# Why a fully relaxing joint forgets its creep law

**Conventions.** A solder joint of height $h$ and shear area $A$ carries a uniform shear stress $\tau$ and a shear strain $\gamma$. It is in series with the elastic parts around it, whose lateral stiffness is $K$ (force per displacement). The displacement $u$ imposed on this chain moves through a range $D$ between the cold and the hot state, and $g=D/h$. Displacements are small. The strain splits as $\gamma=\tau/G+\gamma_c$, with shear modulus $G$ and creep strain $\gamma_c$. Energy densities refer to the solder volume $Ah$, and creep work $\int\tau\,d\gamma_c$ is counted as dissipated. The ramps are fast enough that $\gamma_c$ stays fixed during them. Up to Comment 5, $G$ and $K$ are constant.

The statement under comment is

$$\Delta W=k\left(\frac{D}{h}\right)^2,\qquad \frac1k=\frac1G+\frac{A}{Kh}.$$

## Comment 1: at "the stiffness $k$"

**Problem.** Show how $K$, a force per length, and $G$, a stress, combine into one modulus, and find the stress just after a ramp that starts from a stress-free joint.

**Solution.** The same force $F=\tau A$ passes through the joint and its surroundings. Their displacements add:

$$u=h\left(\frac{\tau}{G}+\gamma_c\right)+\frac{\tau A}{K}.$$

Division by $h$ gives

$$\frac uh=\frac{\tau}{k}+\gamma_c,\qquad \frac1k=\frac1G+\frac{A}{Kh}.$$

The factor $A/h$ turns the compliance $1/K$ into a compliance per unit stress and strain. Take $u=0$, $\gamma_c=0$ and $\tau=0$ at the end of the cold dwell. The ramp to $u=D$ leaves $\gamma_c$ at zero, so the stress jumps to $\tau_0=kg$.

## Comment 2: at "the energy of one dwell"

**Problem.** The joint now dwells at $u=D$ until its stress has vanished. Find the creep work without choosing a creep law, and say where the energy was stored.

**Solution.** At fixed $u$ the relation of Comment 1 gives $d\gamma_c=-d\tau/k$. Hence

$$w=\int\tau\,d\gamma_c=-\frac1k\int_{\tau_0}^{0}\tau\,d\tau=\frac{\tau_0^2}{2k}=\frac12\,k g^2 .$$

Time has dropped out. The creep rate may depend on stress, temperature, grain size or earlier strain; it sets how fast the line $\tau=k(g-\gamma_c)$ is traversed, while the area under that line is fixed by its two ends. The premise that does the work is complete relaxation, $\tau\to0$.

The stored energy had two parts. Per unit solder volume, the solder held $\tau_0^2/(2G)$ and the surroundings held

$$\frac{F^2}{2K}\,\frac{1}{Ah}=\frac{\tau_0^2A}{2Kh}.$$

Their sum is $\tau_0^2/(2k)$. The surroundings do not creep, yet their elastic energy is spent in the solder. This is why $k$, and not $G$, stands in the result.

## Comment 3: at "per cycle"

**Problem.** Close the cycle, explain why the factor $\tfrac12$ disappears, and determine whether an initial stress matters.

**Solution.** After the hot dwell $\tau=0$ and $\gamma_c=g$. The ramp back to $u=0$ produces $\tau=-kg$. During the cold dwell both $\tau$ and $d\gamma_c$ are negative, so the creep work is again positive and equals $\tfrac12kg^2$. The two dwells together give

$$\Delta W=kg^2=k\left(\frac Dh\right)^2 .$$

The loop in the plane of $\tau$ against solder strain $\gamma$ confirms this. Its corners are

$$(0,0),\quad \left(\frac{kg}{G},\,kg\right),\quad (g,0),\quad \left(g-\frac{kg}{G},\,-kg\right).$$

The ramps have slope $G$ and the dwells have slope $-Kh/A$. The diagonal of length $g$ on the strain axis cuts the loop into two triangles of height $kg$, and their total area is $kg^2$.

Suppose instead that the joint starts with a stress $\tau_i$. The first hot dwell then dissipates $(kg+\tau_i)^2/(2k)$. It ends at zero stress, so every later dwell dissipates $\tfrac12kg^2$. One complete relaxation erases the initial stress.

## Comment 4: at "no creep constant enters"

**Problem.** Verify the dwell energy for the power law $\dot\gamma_c=B\tau^n$ with $n>1$, and for $\dot\gamma_c=C\sinh(b\tau/\tau_0)$. Find where $B$ and $n$ have gone.

**Solution.** With $y=\tau/\tau_0$ and the reduced time $\theta=kB\tau_0^{n-1}t$, the power law at fixed $u$ becomes $dy/d\theta=-y^n$. Its solution is

$$y=\left[1+(n-1)\theta\right]^{-1/(n-1)} .$$

The creep work is

$$\int_0^\infty\tau\dot\gamma_c\,dt=\frac{\tau_0^2}{k}\int_0^\infty y^{n+1}\,d\theta=\frac{\tau_0^2}{2k}.$$

For the hyperbolic sine, set $\theta=kCt/\tau_0$. Then $dy/d\theta=-\sinh(by)$, with the solution

$$\tanh\frac{by}{2}=e^{-b\theta}\tanh\frac b2 .$$

The work integral $\int_0^\infty y\sinh(by)\,d\theta=\int_0^1y\,dy$ is again $\tfrac12$.

The constants have moved into the clock. For the power law, the reduced time at which a fraction $r$ of the stress remains is

$$\theta_r=\int_r^1\frac{dy}{y^n}=\frac{r^{1-n}-1}{n-1},$$

and for $n=1$ it is $\ln(1/r)$. For $r=$ 0.05 this gives:

| Exponent $n$ | Reduced time $\theta_r$ |
|---|---|
| 1 | 3.00 |
| 3 | 200 |
| 5 | 4.00 × 10⁴ |

Two joints with equal $k$ and $g$ but different $n$ can thus need very different dwells to reach the same final energy.

The creep work done up to the reduced time $\theta$, divided by $\tau_0^2/(2k)$, equals $1-y^2$ and is plotted for the power law at fixed $u$ with $n=1$, 3 and 5. All three curves approach 1, but the larger the exponent, the later they do so on the logarithmic time axis.

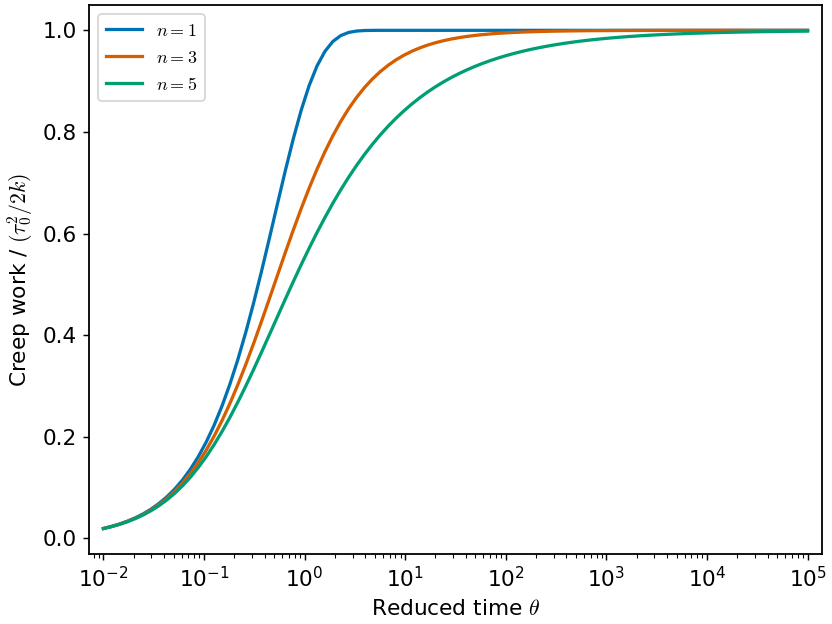

## Comment 5: at "long enough"

**Problem.** In a steady cycle, a fraction $r_h$ of the stress remains at the end of the hot dwell and a fraction $r_c$ at the end of the cold dwell, with $0\le r_h,r_c<1$. Find $\Delta W$. Is the loss of order $r^2$, as the elastic energy left after one dwell suggests?

**Solution.** Let $\tau_h$ and $\tau_c$ be the stress magnitudes just after the heating and the cooling ramp. Each ramp changes the stress by $kg$, and part of this change cancels the stress left from the preceding dwell:

$$\tau_h=kg-r_c\tau_c,\qquad \tau_c=kg-r_h\tau_h .$$

The solution is

$$\tau_h=kg\,\frac{1-r_c}{1-r_hr_c},\qquad \tau_c=kg\,\frac{1-r_h}{1-r_hr_c}.$$

The dwells dissipate $\tau_h^2(1-r_h^2)/(2k)$ and $\tau_c^2(1-r_c^2)/(2k)$. Their sum reduces to

$$\Delta W=kg^2\,\frac{(1-r_h)(1-r_c)}{1-r_hr_c}.$$

For $r_h=r_c=r$ the last factor is $(1-r)/(1+r)$, so the relative loss is $2r/(1+r)$. This is of first order in $r$. With $r=$ 0.05, the energy left after one dwell is 0.250 % of the energy stored at its start, but the cycle loses 9.52 % of $kg^2$. The difference arises because leftover stress also lowers the next stress peak.

The two dwells enter symmetrically. With 0.05 left after the hot dwell and 0.5 after the cold one, the factor is 0.487. If $r_c\to1$ at fixed $r_h<1$, the dissipation tends to zero: the joint relaxes in its hot position and then moves elastically. Long dwells are therefore needed at both ends. Otherwise the creep constants return through $r_h$ and $r_c$.

## Comment 6: at "if the stiffnesses are constant"

**Problem.** Let $k$ depend on temperature, with $k_h$ during the hot dwell and $k_c$ during the cold dwell. Find the creep work per cycle, and compare it with the area of the loop of $\tau$ against $u/h$. Both dwells relax completely.

**Solution.** During a ramp $\tau=k(T)(u/h-\gamma_c)$. The stress at its end depends on the stiffness reached there, so the peaks are $k_hg$ and $-k_cg$. Each dwell is isothermal, and Comment 2 applies to it:

$$\Delta W=\frac{k_h+k_c}{2}\,g^2 .$$

No creep constant has entered, but one stiffness no longer suffices.

For the loop area, let $u=sD$ with $s$ running from 0 to 1 on heating, and let both ramps pass through the same stiffness $k(s)$. The dwells add no area, since $u$ is fixed. Heating contributes $g^2\int_0^1k(s)\,s\,ds$ and cooling contributes $g^2\int_0^1k(s)(1-s)\,ds$. Hence

$$\oint\tau\,d\!\left(\frac uh\right)=g^2\int_0^1k(s)\,ds .$$

The loop area contains the mean of $k$ along the ramp, while the creep work contains the mean of its end values. They agree when $k$ is linear in $s$. For $k=k_c+(k_h-k_c)s^2$, the area exceeds the creep work by $(k_c-k_h)g^2/6$.

This difference is reversible work. The elastic energy density is $\tfrac12ke^2$ with $e=u/h-\gamma_c$, and it returns to its initial value after a cycle. Therefore $\oint\tau\,de=-\oint\tfrac12e^2\,dk$, which need not vanish when $k$ changes under load.

## Comment 7: at "the joint", when the joint is a column

**Problem.** A round column of diameter $d$ and height $h$ is clamped at both ends against rotation. Its ends shift sideways relative to each other and are free to approach axially. The stress is then not uniform. Find what replaces $k$, and decide whether the local energy density is also independent of creep.

**Solution.** Let $S$ be the elastic stiffness of the column and its surroundings in series. The moduli are constant and the lateral displacement is the sole load. A fast ramp from the stress-free state stores $\tfrac12SD^2$. During the dwell the imposed displacement is fixed, so no external work is done. If the stress relaxes to zero at every point, the whole stored energy becomes creep work in the column. The return half-cycle does the same, so the column dissipates $SD^2$ per cycle. Its volume average is

$$\Delta W=\frac{SD^2}{Ah}=k_{\rm col}\left(\frac Dh\right)^2,\qquad k_{\rm col}=\frac{Sh}{A}.$$

For $S$, use a beam with Young's modulus $E$, second moment of area $I$ and shear correction factor $\kappa$. By symmetry the bending moment has magnitude $F|x-h/2|$, with $x$ measured from one end. The elastic energy of the column is

$$\int_0^h\frac{F^2(x-h/2)^2}{2EI}\,dx+\frac{F^2h}{2\kappa GA}=\frac{F^2}{2}\left(\frac{h^3}{12EI}+\frac{h}{\kappa GA}\right).$$

The bracket is the compliance of the column. Adding $1/K$ gives $1/S$. With $A=\pi d^2/4$ and $I=\pi d^4/64$, multiplication by $A/h$ yields

$$\frac1{k_{\rm col}}=\frac1{\kappa G}+\frac{4h^2}{3Ed^2}+\frac{A}{Kh}.$$

The middle term is the bending compliance, which uniform shear lacks.

The local density is a different matter. Take two solder layers in series with equal area, heights $h_1,h_2$ and creep rates $B_1\tau,B_2\tau$. Both carry the same $\tau(t)$, so their dissipated energies stand in the ratio $h_1B_1:h_2B_2$. Their sum is fixed by the stored energy, but its division depends on creep constants. Independence of the creep law thus belongs to the total, and hence to the volume average.

## Comment 8: at "a high-lead column on a ceramic package"

**Problem.** A column with $d=$ 0.5 mm and $h=$ 2.2 mm joins a ceramic package to a board. It stands 6 mm from the point at which package and board do not shift relative to each other. The temperature range is 80 K, the ramps are fast and elastic, and the hot and cold dwells are long enough for complete relaxation.

The model uses these assumed parameters: expansion mismatch $\Delta\alpha=$ 10⁻⁵ K$^{-1}$, $E=$ 15 GPa, Poisson's ratio $\nu=$ 0.4, $\kappa=$ 0.9, and a surrounding stiffness $K=$ 200 N/mm. The column is isotropic, and its moduli and $K$ are constant. Find the energy dissipated per cycle.

**Solution.** With uniform temperature and distance $L$ from the fixed point, the imposed range is

$$D=L\,\Delta\alpha\,\Delta T,$$

which is 4.80 µm. Isotropy gives $G=E/[2(1+\nu)]$, or 5.36 GPa. The three terms of $1/k_{\rm col}$ are:

| Source | Compliance in GPa$^{-1}$ |
|---|---|
| Shear of the column, $1/(\kappa G)$ | 0.207 |
| Bending of the column, $4h^2/(3Ed^2)$ | 1.72 |
| Surroundings, $A/(Kh)$ | 0.446 |

Bending contributes more than the other two together. The sum gives $k_{\rm col}=$ 0.421 GPa, and

$$\Delta W=k_{\rm col}\left(\frac Dh\right)^2$$

is 2000 J/m³, averaged over the column. Multiplied by the volume $Ah$, this is 8.66 × 10⁻⁷ J per column and cycle. The uniform-shear modulus $k$ of Comment 1, used with the same inputs, would give a value 3.75 times as large.

The elastic-ramp premise can be expressed as a stress. Just after a ramp, the mean shear stress is $\tau_0=k_{\rm col}D/h$. The end moment $\tau_0Ah/2$ produces the surface bending stress

$$\sigma_0=\frac{\tau_0Ah}{2}\,\frac{d/2}{I}=\frac{4h}{d}\,\tau_0,$$

here 16.2 MPa. The calculation presumes that the column responds elastically up to this level during the ramp.

Height enters strongly through bending. At the same $D$, $d$ and $K$, a column twice as tall has 0.0812 times the average energy density. No creep rate, stress exponent or activation energy was needed for any of these energies; under the stated premises, geometry, displacement and elastic stiffness determine them.